Appendix: Edge displacement from latent-image noise and gradient

Premises, notation and result

A model tin-oxo metal-oxide resist is patterned into lines of pitch p = 28 nm. The coordinate x runs across the lines, with x = 0 at a line centre and x = p/2 at the centre of the adjacent space. The developed quantity m is the crosslinked fraction of the film. Material with m > m_th stays after development and material with m < m_th dissolves, so the resist is negative-tone. The noise-free profile m̄(x) falls from line to space and meets the threshold at the nominal edge x₀:

m̄(x₀) = m_th, m̄′(x₀) < 0. (A1)

A prime on a profile denotes d/dx. One realization of the noisy profile is M(x), and its edge lies at X, where M(X) = m_th. A positive displacement X − x₀ widens the line.

A dimensionless parameter ε scales the noise, and ε = 0 is the noise-free case. The symbols σ_m, σ_D and σ_x denote ensemble standard deviations at a fixed position along the line, to first order in ε. Without an argument, σ_m and σ_D are taken at x₀.

The result is

σ_x = σ_m / |dm̄/dx|, evaluated at x₀. (A2)

If all noise in m comes from the local dose D, with noise-free profile D̄(x), then

σ_x = (σ_D/D̄) / ILS, ILS = |d ln D̄/dx|, evaluated at x₀. (A3)

ILS is the image log-slope and has the unit of inverse length.

Route 1: differentiating the threshold condition

Write the noisy profile as M(x, ε), with M(x, 0) = m̄(x), and define the noise amplitude

ζ(x) = ∂M/∂ε at ε = 0.

Let ζ(x₀) have zero mean and standard deviation s₀. Then σ_m = ε s₀.

The edge X(ε) obeys M(X(ε), ε) = m_th for each ε. Since M is continuously differentiable and m̄′(x₀) ≠ 0, the implicit function theorem gives a differentiable solution X(ε) near ε = 0 with X(0) = x₀. Differentiating the threshold condition at ε = 0 gives

m̄′(x₀) X′(0) + ζ(x₀) = 0,

where X′(0) is dX/dε at ε = 0. Hence

X − x₀ = −ε ζ(x₀)/m̄′(x₀) + o(ε). (A4)

Because m̄′(x₀) is negative, a positive fluctuation of m moves the edge outward. The first-order term in (A4) is a random number ζ(x₀) times a fixed factor. Its mean is zero and its standard deviation is ε s₀/|m̄′(x₀)|, which is (A2).

For pure dose noise, let m = f(D) with a differentiable response f, and let D(x) = D̄(x) + ε η(x). The chain rule gives

ε ζ(x₀) = f′(D̄) ε η(x₀), so σ_m = |f′(D̄)| σ_D,
m̄′(x₀) = f′(D̄) D̄′(x₀).

With f′(D̄) ≠ 0 at the edge, the response slope cancels in the ratio:

σ_x = σ_D/|D̄′(x₀)| = (σ_D/D̄) / (|D̄′(x₀)|/D̄) = (σ_D/D̄)/ILS.

This is (A3). If m carries a further fluctuation of standard deviation σ_c, independent of the dose, the variances add: σ_m² = f′(D̄)² σ_D² + σ_c². Equation (A2) then gives

σ_x² = [(σ_D/D̄)/ILS]² + [σ_c/m̄′(x₀)]².

The dose term is thus one part of the edge variance, and a steeper response f lowers the second part at fixed σ_c.

Route 2: the probability that material is retained

This route finds the distribution of X from the probability that a point stays after development. It does not expand the displacement of a single realization.

Let M(x) be normally distributed at each x, with mean m̄(x) and standard deviation σ_m(x) = ε s(x), where s is continuous and s(x₀) > 0. Let the probability that M crosses m_th once between x = 0 and x = p/2, from above to below, tend to 1 as ε → 0. For a realization with one such crossing, the point x is retained if and only if the edge lies beyond it:

X > x ⇔ M(x) > m_th.

Realizations without this property have a total probability that tends to zero, so they do not affect the limit below. The retention probability is

q(x) = P[M(x) > m_th] = Φ(z(x)), z(x) = [m̄(x) − m_th]/σ_m(x), (A5)

with Φ(z) = ½[1 + erf(z/√2)].

Now measure position from the nominal edge in units that shrink with the noise: x = x₀ + εu at fixed u. By (A1) the numerator of z is m̄(x₀ + εu) − m̄(x₀), so

z(x₀ + εu) = [m̄(x₀ + εu) − m̄(x₀)] / [ε s(x₀ + εu)] → −g u/s₀ as ε → 0,

where g = |m̄′(x₀)| and s₀ = s(x₀). Therefore

P[(X − x₀)/ε > u] → Φ(−g u/s₀).

The negative derivative of this limit with respect to u is the limiting probability density of the scaled displacement:

ρ(u) = (g/s₀) (2π)^(−1/2) exp[−g²u²/(2s₀²)].

It is even in u, so its mean is zero. Its variance is

∫ u² ρ(u) du = s₀²/g², integrated over all u.

Restoring the factor ε gives σ_x = ε s₀/g = σ_m/|m̄′(x₀)|, which is (A2).

For pure dose noise, let m = f(D) with f continuous and strictly increasing. Then M > m_th is the same event as D > D_th, where f(D_th) = m_th. The retention probability can be written in the dose alone:

q(x) = P[D(x) > D_th] = Φ([D̄(x) − D_th]/σ_D(x)),

now with D(x) normally distributed and with the crossing premise applied to D. The same limit, with D̄ in place of m̄, gives σ_x = σ_D/|D̄′(x₀)|. Division of numerator and denominator by D̄(x₀) = D_th gives (A3). The derivative of f does not enter.

Evaluation for the model lines

Photons of wavelength λ = 13.5 nm are absorbed independently of one another. The assumed incident dose, averaged over one pitch, is E₀ = 0.04 J/cm², and the assumed absorbed fraction is a = 0.3. The mean areal density of absorbed photons is

n = a E₀ λ/(hc) = 8.16 nm⁻².

Its local value is n[1 + V₀ cos(2πx/p)], with an assumed contrast V₀ = 0.8. Each absorbed photon contributes to D through a normalized two-dimensional Gaussian K of assumed standard deviation b = 2 nm per axis. D is thus a blurred number of absorbed photons per area. Convolution with K gives

D̄(x) = n[1 + V cos(2πx/p)], V = V₀ exp(−2π²b²/p²) = 0.723.

A threshold D_th = n makes lines and spaces equally wide and puts the edge at x₀ = p/4. There

ILS = 2πV/p = 0.162 nm⁻¹.

By Campbell's theorem for a Poisson process, the variance of D is the integral of the local photon density times K². About x₀ the cosine term is odd and K² is even, so the modulation drops out:

σ_D² = n ∫ K² dA = n/(4πb²), σ_D/D̄ = 1/√(4πb²n) = 0.0494.

Equation (A3) then gives

σ_x = p/[2πV √(4πb²n)] = 0.304 nm.

A minimum of σ_x appears in each curve of (A3) against the blur b, and it lies at larger b for a larger pitch. The pitches are 20, 28 and 40 nm, with E₀ = 0.04 J/cm², a = 0.3 and V₀ = 0.8 held fixed. To the left of the minimum, more blur helps by averaging the dose noise; to the right, the loss of contrast V outweighs this gain.

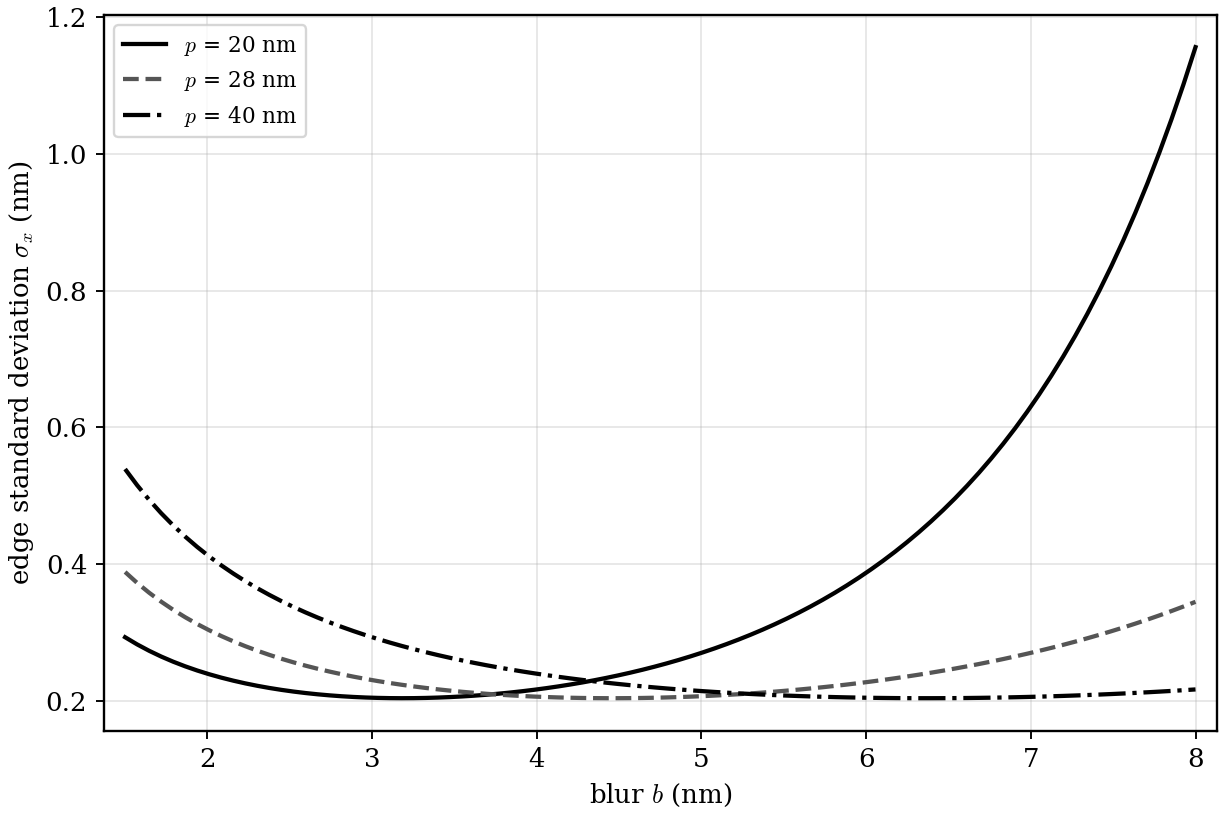

Equation (A2) can be evaluated with an assumed response m = 1 − 2^(−D/n), for which m_th = 1/2. Its slope at the edge is f′(n) = ln 2/(2n). This gives σ_m = 0.0171 and |dm̄/dx| = 0.0563 nm⁻¹, whose ratio is again 0.304 nm.

Two finite-noise quantities follow from the same model. First, Route 1 drops the fluctuation of the dose slope. Its variance at the edge is n ∫ (∂K/∂x)² dA = n/(8πb⁴), so its standard deviation is σ_D/(√2 b). Relative to the mean slope this is

σ_x/(√2 b) = 0.108.

Second, −dq/dx can be used as the edge density at finite noise. For the sinusoidal D̄, normally distributed dose and σ_D held at its edge value, this density has a standard deviation of 0.305 nm. All these numbers belong to the model with its assumed parameters.

What each route assumes

Both routes assume a sharp development threshold, a nonzero gradient of the noise-free profile at x₀, and the limit of small noise. For (A3), both also assume that m at a point is a function of the dose D at that point, with no other source of noise.

Route 1 assumes that M is continuously differentiable in x and ε near the nominal edge. It needs zero mean and finite variance of ζ(x₀), but no particular distribution. Its dose form needs a differentiable response with f′ ≠ 0 at the edge.

Route 2 assumes normally distributed noise at each x, a continuous s(x), and a single downward crossing with probability tending to 1. It uses the derivative of the noise-free profile at x₀, but no derivative of the noise. Its dose form needs a continuous, strictly increasing response, which may have a kink or zero slope at the threshold.